\section*{Square-root noise law for tilt from specular scatterometry}

\paragraph{On what is being reversed.}
Photoresist lines run along $y$ and repeat along $x$ with pitch $p$; put $K=2\pi/p$. The $z$ axis points from the vacuum above into the stack. A line occupies $|z|<h/2$, and its sidewalls lie at $x=az\pm w(z)/2$. The asymmetry $a$ is thus the mean of the two wall slopes $dx/dz$; for constant width $w$ it is the tangent of the common tilt angle. Films and substrate under the lines are laterally uniform. All media are linear and non-magnetic, with a scalar, possibly complex permittivity $\varepsilon$. The mirror $x\to-x$ then turns the grating $a$ into the grating $-a$ and leaves $w(z)$ unchanged.

Light of vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$ arrives in the $xz$ plane (the planar mount) at the angle $\theta$. With $k=2\pi/\lambda$ and $k_x=k\sin\theta$, order $m$ has in vacuum the normal wave number
\begin{equation}
q_m=\sqrt{k^2-(k_x+mK)^2},
\end{equation}
taken positive real or positive imaginary. The incident wave is $e^{i(k_xx+q_0z)}$, the specular wave is $r\,e^{i(k_xx-q_0z)}$, and the reflectance is $R=|r|^2$.

\paragraph{On the mirror, which is half of the argument.}
In this mount Maxwell's equations split into two scalar problems, so the reflected light is co-polarised:
\begin{equation}\label{eq:wave}
\nabla\cdot(\gamma\nabla U)+k^2\gamma\varepsilon U=0 .
\end{equation}
Here $U=E_y$, $\gamma=1$ for TE light, and $U=H_y$, $\gamma=1/\varepsilon$ for TM light. We assume that the solution with outgoing scattered waves is unique. Replacing $x$ by $-x$ in it gives
\begin{equation}\label{eq:mirror}
r(k_x,a)=r(-k_x,-a).
\end{equation}
The mirror reverses the beam together with the grating. At oblique incidence a second relation is needed to turn the beam back.

\paragraph{On reciprocity, which is the other half.}
Let $U$ and $\tilde U$ solve \eqref{eq:wave} for the same grating, with incident wave numbers $k_x$ and $-k_x$. The vector $\gamma(U\nabla\tilde U-\tilde U\nabla U)$ is free of divergence, and it is periodic in $x$ because the two Bloch factors cancel. Its flux through one period is therefore the same above and below the grating. Integration over $x$ pairs order $m$ of $U$ with order $-m$ of $\tilde U$, and these share one normal wave number. Two outgoing waves of such a pair have the same dependence on $z$ and contribute nothing, so the flux in the substrate is zero. Above the grating the products of an incident and a specular wave remain:
\begin{equation}
0=\int_0^p\bigl(U\,\partial_z\tilde U-\tilde U\,\partial_zU\bigr)\,dx
=2iq_0p\,\bigl[r(k_x,a)-r(-k_x,a)\bigr].
\end{equation}
No complex conjugate was taken, so absorption is allowed. Together with \eqref{eq:mirror} this gives, at fixed illumination,
\begin{equation}\label{eq:even}
r(a)=r(-a),\qquad R(a)=R_0+Ca^2+O(a^4),
\end{equation}
where the expansion assumes that $R$ is smooth in $a$. The complex amplitude is even for both polarisations, and hence so is the ellipsometric ratio $r_{\rm TM}/r_{\rm TE}$.

\paragraph{On the smallest model.}
Cut the lines into horizontal slices, collapse each slice into a polarisable sheet, and keep a finite set of orders. One sheet is too few: shifting it translates the whole grating, which leaves $r$ unchanged. One order is too few: it couples to the average of $\varepsilon$ over $x$, which does not contain $a$. So take two sheets and two orders.

The model has TE light and free-standing lines of constant width $0<w<p$ and real permittivity $\varepsilon_r>1$. Each sheet stands for a thickness $d=h/2$. The sheets lie at $z_1=-d/2$ and $z_2=d/2$, with line centres at $x=az_j$. The retained orders are $m=0$ and $m=-1$, both taken to propagate. With $U=\sum_mE_m(z)e^{i(k_x+mK)x}$, equation \eqref{eq:wave} becomes
\begin{equation}\label{eq:sheets}
\begin{aligned}
E_m''+q_m^2E_m&=-\sum_jP_{mj}\,\delta(z-z_j),\\
P_{mj}&=\sum_nv_{m-n}\,e^{-i(m-n)Kaz_j}E_n(z_j),
\end{aligned}
\end{equation}
where the Fourier coefficients of a rectangular line give
\begin{equation}
v_0=k^2(\varepsilon_r-1)\,d\,\frac{w}{p},\qquad
v_{\pm1}=k^2(\varepsilon_r-1)\,d\,\frac{\sin(\pi w/p)}{\pi}.
\end{equation}
The outgoing solution is
\begin{equation}\label{eq:green}
E_m(z)=\delta_{m0}\,e^{iq_0z}+\frac{i}{2q_m}\sum_je^{iq_m|z-z_j|}P_{mj}.
\end{equation}

\paragraph{On where reciprocity sits in the matrices.}
List the four values $E_m(z_j)$ in a column $E$, those of order $0$ first. Then \eqref{eq:sheets} reads $P=VE$, and \eqref{eq:green} at the sheets reads $E=u+GP$, with
\begin{equation}
u=(e^{-i\psi},\,e^{i\psi},\,0,\,0)^{\mathsf T},\qquad \psi=q_0d/2 .
\end{equation}
Since $|v_1|<v_0$, the matrix $V$ is invertible. Put $M=q_0(V^{-1}-G)$. Evaluating \eqref{eq:green} above and below the sheets gives $r$ and the amplitude $t$ of the transmitted zero order:
\begin{equation}\label{eq:rt}
r=\frac i2\,u^{\mathsf T}M^{-1}u,\qquad t=1+\frac i2\,u^\dagger M^{-1}u .
\end{equation}
The matrix $G$ is symmetric, and transposing $V$ is the same as reversing $a$, because $v_{-n}=v_n$. Hence $M(a)^{\mathsf T}=M(-a)$. A scalar equals its transpose, so $r(a)=r(-a)$. This step does not depend on the number of sheets or orders. It does not carry over to $t$, whose left vector is $u^\dagger$.

\paragraph{On solving it in closed form.}
In blocks of order $0$ and order $-1$,
\begin{equation}
M=\begin{pmatrix}A&-\beta\Lambda\\-\beta\Lambda^*&B\end{pmatrix},\qquad
\Lambda=\operatorname{diag}(e^{i\phi/2},e^{-i\phi/2}),\qquad \phi=Kad ,
\end{equation}
and we write $\alpha=q_0v_0/(v_0^2-v_1^2)$ and $\beta=q_0v_1/(v_0^2-v_1^2)$. Pass to the combinations $(1,\pm1)/\sqrt2$ of the two sheets. They diagonalise $A$ and $B$, with the entries
\begin{equation}
A_\pm=\alpha-\frac i2\bigl(1\pm e^{iq_0d}\bigr),\qquad
B_\pm=\alpha-\frac{iq_0}{2q_{-1}}\bigl(1\pm e^{iq_{-1}d}\bigr).
\end{equation}
In this basis $\Lambda$ has diagonal entries $c=\cos(\phi/2)$ and off-diagonal entries $is$, with $s=\sin(\phi/2)$, and the non-zero part of $u$ is $\sqrt2\,(\cos\psi,-i\sin\psi)^{\mathsf T}$. All denominators below are assumed non-zero. Define
\begin{equation}
L_\pm=A_\pm-\frac{\beta^2}{B_\pm},\qquad
\Delta=\frac{\beta^2}{B_+}-\frac{\beta^2}{B_-}.
\end{equation}
Eliminating order $-1$ shows that the order-$0$ block of $M^{-1}$ is the inverse of
\begin{equation}
S=A-\beta^2\Lambda B^{-1}\Lambda^*
=\begin{pmatrix}L_++\Delta s^2&i\Delta sc\\-i\Delta sc&L_--\Delta s^2\end{pmatrix}.
\end{equation}
The terms odd in $a$ are the two off-diagonal entries. They are opposite, so they cancel in the numerator of $u^{\mathsf T}S^{-1}u$, and they enter the determinant as a product. With $s^2+c^2=1$ and $L_--L_+-\Delta=A_--A_+=ie^{2i\psi}$,
\begin{equation}
\det S=Q+ie^{2i\psi}\Delta s^2,\qquad Q=L_+L_- .
\end{equation}
Writing $N=L_-\cos^2\psi-L_+\sin^2\psi$, we obtain
\begin{equation}\label{eq:r}
r=\frac{i\,(N-\Delta s^2)}{\det S}=\frac{iN}{Q}\,\frac{1+\mu s^2}{1+\nu s^2},\qquad
\mu=-\frac{\Delta}{N},\qquad \nu=\frac{ie^{2i\psi}\Delta}{Q}.
\end{equation}
The reflectance is therefore
\begin{equation}\label{eq:R}
R(a)=R_0\,\frac{1+2s^2\operatorname{Re}\mu+|\mu|^2s^4}{1+2s^2\operatorname{Re}\nu+|\nu|^2s^4},\qquad
s=\sin\frac{Kad}{2},
\end{equation}
and expansion in $a$ gives the two constants of \eqref{eq:even}:
\begin{equation}\label{eq:C}
R_0=\left|\frac NQ\right|^2,\qquad
C=\tfrac12R_0\,(Kd)^2\operatorname{Re}(\mu-\nu).
\end{equation}

\paragraph{On whether the field contains the sign at all.}
In the expression for $t$ in \eqref{eq:rt} the off-diagonal entries add:
\begin{equation}
t=1+i\,\frac{L_-\cos^2\psi+L_+\sin^2\psi-\Delta s^2\cos2\psi-\tfrac12\Delta\sin2\psi\,\sin\phi}{\det S}.
\end{equation}
With $t_0$ the value at $a=0$, the transmittance $T=|t|^2$ is
\begin{equation}\label{eq:T}
T=|t_0|^2+Da+O(a^2),\qquad
D=Kd\,\sin2\psi\;\operatorname{Im}\frac{t_0^*\Delta}{Q}.
\end{equation}
For $D\neq0$ the scattered field thus responds to the tilt in first order. The specular reflection is a channel in which this response cancels.

\paragraph{On the vanishing Fisher information.}
Let a reading be $Y=R(a)+\sigma\eta$, where $\eta$ is a standard Gaussian variable and $\sigma$ is known and independent of $a$. All other parameters are known, and $C\neq0$. The derivative of the log-likelihood with respect to $a$ is $R'(a)\eta/\sigma$. Its mean square is the Fisher information,
\begin{equation}
\mathcal I(a)=\frac{R'(a)^2}{\sigma^2}=\frac{4C^2a^2}{\sigma^2}+O(a^4).
\end{equation}
It vanishes at $a=0$. The information of independent readings adds, so it vanishes there for any set of wavelengths, angles and polarisations in the planar mount.

The loss of the sign extends to every $a$, since the readings have the same distribution for $a$ and $-a$. If both signs are equally probable beforehand, any rule for choosing between them is right with probability $1/2$. No unbiased estimator of $a$ exists on an interval around zero, because its mean would have to equal $a$ and $-a$ at once.

\paragraph{On what ``detectable'' means.}
Zero Fisher information does not prevent detection. Take the quadratic law $R=R_0+Ca^2$ as the premise of this comment and the next. The statistic $\xi=\operatorname{sgn}(C)\,(Y-R_0)/\sigma$ is Gaussian with unit variance and mean $(a/a_*)^2$, where
\begin{equation}\label{eq:law}
a_*=\sqrt{\frac{\sigma}{|C|}} .
\end{equation}
For every $a\neq0$ the likelihood ratio against $a=0$ increases with $\xi$. By the Neyman--Pearson lemma, the test $\xi>\zeta$ is then the most powerful one with false-alarm probability $\Phi(-\zeta)$, where $\Phi$ is the standard normal distribution function. Its detection probability is $\Phi(a^2/a_*^2-\zeta)$, which reaches a prescribed value $\Phi(\zeta')$ at
\begin{equation}
|a|=\sqrt{\zeta+\zeta'}\;a_* .
\end{equation}
The chosen error rates fix the prefactor, and the dependence on noise is the square root in \eqref{eq:law}. For $\zeta=\zeta'=2$, that is 2.28 percent false alarms and 97.7 percent detection, the limit is $2a_*$. Averaging $n$ independent readings replaces $\sigma$ by $\sigma/\sqrt n$, so halving the limit takes 16 times as many readings. For the linear signal \eqref{eq:T} with the same noise, the scale corresponding to $a_*$ is $\sigma/|D|$, and 4 times as many readings halve it.

\paragraph{On what a fit returns for a symmetric line.}
The maximum-likelihood estimate of $|a|$ is $\hat a=a_*\sqrt{\max(0,\xi)}$. At $a=0$ it is zero in half of the trials and positive in the others, with
\begin{equation}
\langle\hat a^2\rangle=a_*^2\int_0^\infty\frac{\xi\,e^{-\xi^2/2}}{\sqrt{2\pi}}\,d\xi=\frac{a_*^2}{\sqrt{2\pi}} .
\end{equation}
A symmetric line thus shows an apparent asymmetry of root-mean-square size $0.632\,a_*$. The linearised error bar $\mathcal I^{-1/2}=a_*^2/(2|a|)$ diverges at this point, although the actual scatter is finite.

\paragraph{On the numbers.}
Take $\lambda=500$ nm and $\theta=45$ degrees. For the resist lines assume $p=400$ nm, $w=200$ nm, $h=100$ nm and $\varepsilon_r=2.5$; the results belong to this two-sheet model. Orders $0$ and $-1$ propagate, and all others are evanescent. Equation \eqref{eq:r} gives $\operatorname{Re}\mu=0.237$ and $\operatorname{Re}\nu=0.0417$, and \eqref{eq:C} and \eqref{eq:T} give
\begin{equation}
R_0=0.15495,\qquad C=0.00932,\qquad D=0.0201.
\end{equation}
The gratings $a=0.2$ and $a=-0.2$ share the reflectance $0.15533$, while their transmittances are $0.7507$ and $0.7427$.

The table lists, for four assumed noise levels, the scale $a_*$, the corresponding tilt angle, the neighbouring root $a_\sigma$ of $R(a)-R_0=\sigma$ found from the full expression \eqref{eq:R}, and the linear scale.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\sigma$ & $a_*$ & $\arctan a_*$ (degrees) & $a_\sigma$ & $\sigma/|D|$\\
\hline
$0.001$ & $0.3276$ & $18.1$ & $0.3281$ & $0.0498$\\
$0.0001$ & $0.1036$ & $5.91$ & $0.1036$ & $0.00498$\\
$0.00001$ & $0.03276$ & $1.88$ & $0.03276$ & $4.98 \times 10^{-4}$\\
$0.000001$ & $0.01036$ & $0.593$ & $0.01036$ & $4.98 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

In every row $a_*$ and $a_\sigma$ agree within one percent. Between the first and last rows the slope of $\ln a_\sigma$ against $\ln\sigma$ is $0.5002$. The ratio of the specular scale to the linear one is $|D|/\sqrt{\sigma|C|}$, and it grows from $6.58$ to $208$ as the noise falls.

Why does the specular reading need so much more tilt to rise above the noise? The plot shows the changes of $R$ and $T$ with $a$ for the same grating and illumination: the reflectance follows the parabola $Ca^2$, flat at $a=0$ and equal for both signs, while the transmittance passes through zero change with slope $D$. The transmittance therefore reaches the noise level $\sigma=0.001$ near $a=0.050$, and the reflectance only near $|a|=a_*=0.33$.

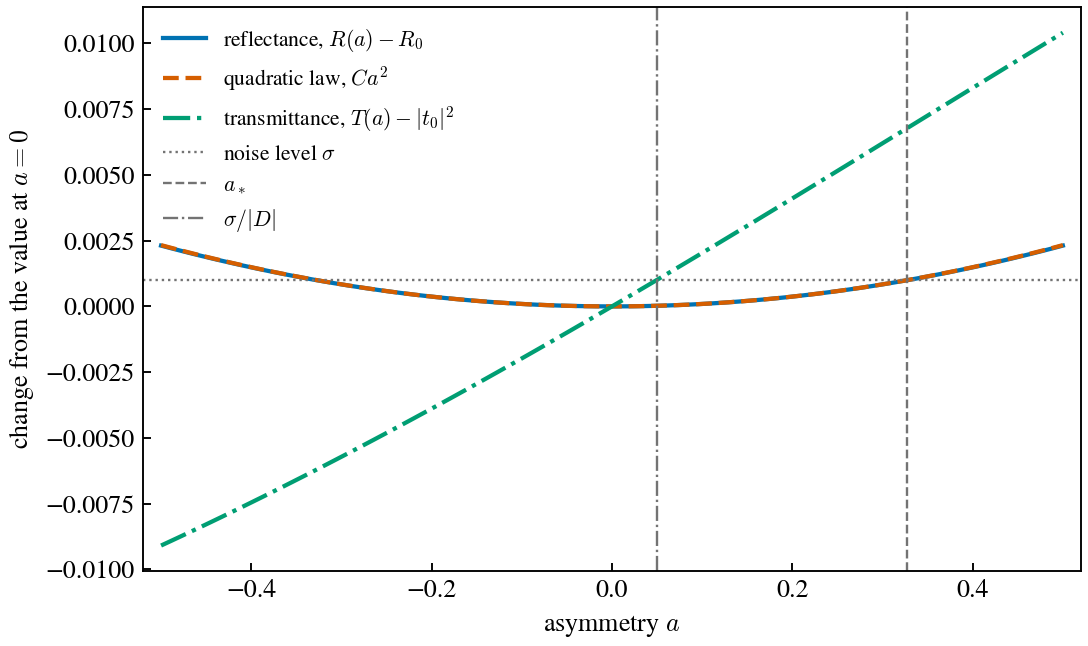

\paragraph{On the model beside the general statement.}
The general argument gives the evenness in \eqref{eq:even} and leaves $C$ open. The model realises that evenness at every $a$, through the variable $\sin^2(Kad/2)$, and supplies $C$. It also displays three conditions of the law \eqref{eq:law}.

First, $C$ must not vanish. If $\operatorname{Re}\mu=\operatorname{Re}\nu$, then \eqref{eq:R} gives
\begin{equation}
R-R_0=R_0\,\frac{(|\mu|^2-|\nu|^2)\,s^4}{|1+\nu s^2|^2},
\end{equation}
and for $|\mu|\neq|\nu|$ the detection limit scales as $\sigma^{1/4}$ at small $\sigma$.

Second, the mirror must reverse $a$ and change nothing else. A known extra offset $x_0$ between the sheets replaces $a$ by $a+x_0/d$ in \eqref{eq:R}. The slope of $R$ at $a=0$ is then $2Cx_0/d$ to first order in $x_0$, and the response to a small tilt is linear again.

Third, $R_0$ must be known. An error $\delta R$ in it shifts the inferred $a^2$ by $-\delta R/C$, whatever the number of readings averaged. If this shift is positive, a symmetric line measured without noise is assigned the asymmetry $\sqrt{|\delta R/C|}$, so the square root governs this systematic error as it does the random one.